\section*{How thick does a passivating fluoride film grow at constant voltage?}

\subsection*{Question}

A Monel regulator body is held in fluorine at 80 $^{\circ}$C for 14400 s. I model the fluoride film on its wall by field-driven ion injection. An ion of charge $q>0$ jumps a distance $a$ into the film, and the top of the barrier lies halfway along the jump. The voltage $V>0$ across the film is constant and drives the ions inward, the field inside the film is uniform, and back jumps are left out. The film starts at thickness $x_0$.

All film parameters are assumed: $q=2e$, $a=0.3$ nm, $V=2$ V, $x_0=1$ nm, and a growth rate without field of $u_0=1.0$ am/s (attometres per second). How thick is the film at the end? May I use the starting field throughout?

\subsection*{Answer}

No. The field falls as the film thickens, and the growth rate depends on it exponentially.

\subsubsection*{Wrong attempt: the field is held constant}

Over the half jump $a/2$ a field $E$ lowers the barrier by $qaE/2$, so at the absolute temperature $T=(80+273.15)$ K
\begin{equation}
\frac{dx}{dt}=u_0\exp\left(\frac{qaE}{2kT}\right).
\label{eq:rate}
\end{equation}
The attempt now inserts the starting field for all times:
\begin{equation}
E=\frac{V}{x_0}\qquad\mbox{(wrong for } x>x_0\mbox{)}.
\label{eq:slip}
\end{equation}
With the length
\begin{equation}
x_1=\frac{qaV}{2kT}
\label{eq:xone}
\end{equation}
the rate becomes a constant, and the film grows linearly:
\begin{equation}
x_{\rm wrong}=x_0+u_0t\,\exp\left(\frac{x_1}{x_0}\right).
\label{eq:wrong}
\end{equation}
Here $x_1=19.7$ nm, and the wrong thickness is 5.26 $\mu$m.

\subsubsection*{The symptom}

Multiply the constant field by the final thickness. The voltage across the film would be
\begin{equation}
\frac{V}{x_0}\,x_{\rm wrong}=10.5\ \mbox{kV},
\end{equation}
whereas the premise fixes it at 2 V.

\subsubsection*{The faulty line}

Equation (\ref{eq:rate}) is sound; equation (\ref{eq:slip}) is the fault. At constant voltage the uniform field is $E=V/x$, with the current thickness $x$ in the denominator. Both versions give the same rate at $t=0$, so the starting rate cannot reveal the slip.

\subsubsection*{Mended derivation}

With $E=V/x$, equation (\ref{eq:rate}) reads
\begin{equation}
\frac{dx}{dt}=u_0\exp\left(\frac{x_1}{x}\right).
\label{eq:law}
\end{equation}
Separate the variables and substitute $z=x_1/s$, with $y=x_1/x$ and $y_0=x_1/x_0$:
\begin{equation}
u_0t=\int_{x_0}^{x}e^{-x_1/s}\,ds
=x_1\left[J(y)-J(y_0)\right],\qquad
J(y)=\int_y^\infty\frac{e^{-z}}{z^2}\,dz.
\label{eq:full}
\end{equation}
Integration by parts gives
\begin{equation}
J(y)=\frac{e^{-y}}{y^2}-2\int_y^\infty\frac{e^{-z}}{z^3}\,dz.
\end{equation}
The last integral is positive and smaller than $e^{-y}/y^3$, because $z^{-3}\le y^{-3}$ on its range. Hence
\begin{equation}
\left(1-\frac{2}{y}\right)\frac{e^{-y}}{y^2}<J(y)<\frac{e^{-y}}{y^2}.
\end{equation}
For $x\ll x_1$, which means $y\gg1$, the upper bound becomes the leading term. If also $J(y_0)\ll J(y)$, the starting film drops out, and $u_0t/x_1\approx e^{-y}/y^2$. Taking the logarithm yields the inverse logarithmic law
\begin{equation}
\frac{x_1}{x}\approx-\ln\left(\frac{x_1u_0t}{x^2}\right).
\label{eq:invlog}
\end{equation}
The thickness stands on both sides. To isolate it, write the same relation as $(y/2)e^{y/2}=\frac12\sqrt{x_1/(u_0t)}$. The Lambert function $W$, defined by $W(p)e^{W(p)}=p$ and taken on its positive branch, then gives
\begin{equation}
x\approx\frac{x_1}{2\,W\!\left(\frac12\sqrt{x_1/(u_0t)}\right)}.
\label{eq:lambert}
\end{equation}

\subsubsection*{Size of the error for the regulator body}

\begin{center}
\begin{tabular}{ll}
Calculation & Final thickness \\
\hline
Constant field, (\ref{eq:wrong}), wrong & 5.26 $\mu$m \\
Constant voltage, (\ref{eq:full}) solved numerically & 2.08 nm \\
Constant voltage, approximation (\ref{eq:lambert}) & 2.05 nm
\end{tabular}
\end{center}

The slip makes the film too thick by a factor of 2.5 thousand. The approximation, by contrast, lies 1.5\% below the numerical solution. In (\ref{eq:full}) the starting film's term $J(y_0)$ amounts to 8.8 parts per million of $u_0t/x_1$, so dropping it is justified here.

The plot below shows the film thickness against exposure time for the constant field and for the constant voltage, solved numerically, at 80 $^{\circ}$C with $V=2$ V, $x_0=1$ nm and the other film parameters as assumed above. The two curves lie close together at the left edge, but the constant-field thickness soon climbs in proportion to time, while at constant voltage the film thickens only slightly with each further decade.

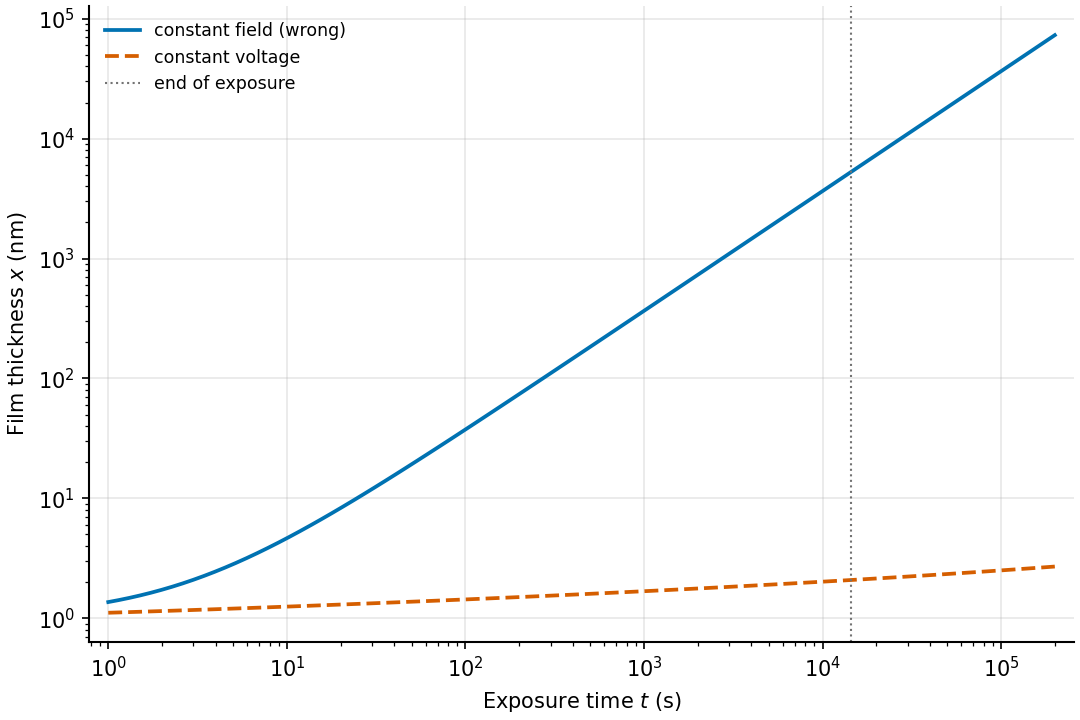

Ten times the exposure raises the thickness from 2.08 nm to 2.61 nm. Growth does not stop completely, since (\ref{eq:law}) keeps $dx/dt$ above $u_0$, but in this model the tenfold exposure adds just 0.52 nm. These thicknesses belong to the assumed parameters; they are not measured values for Monel.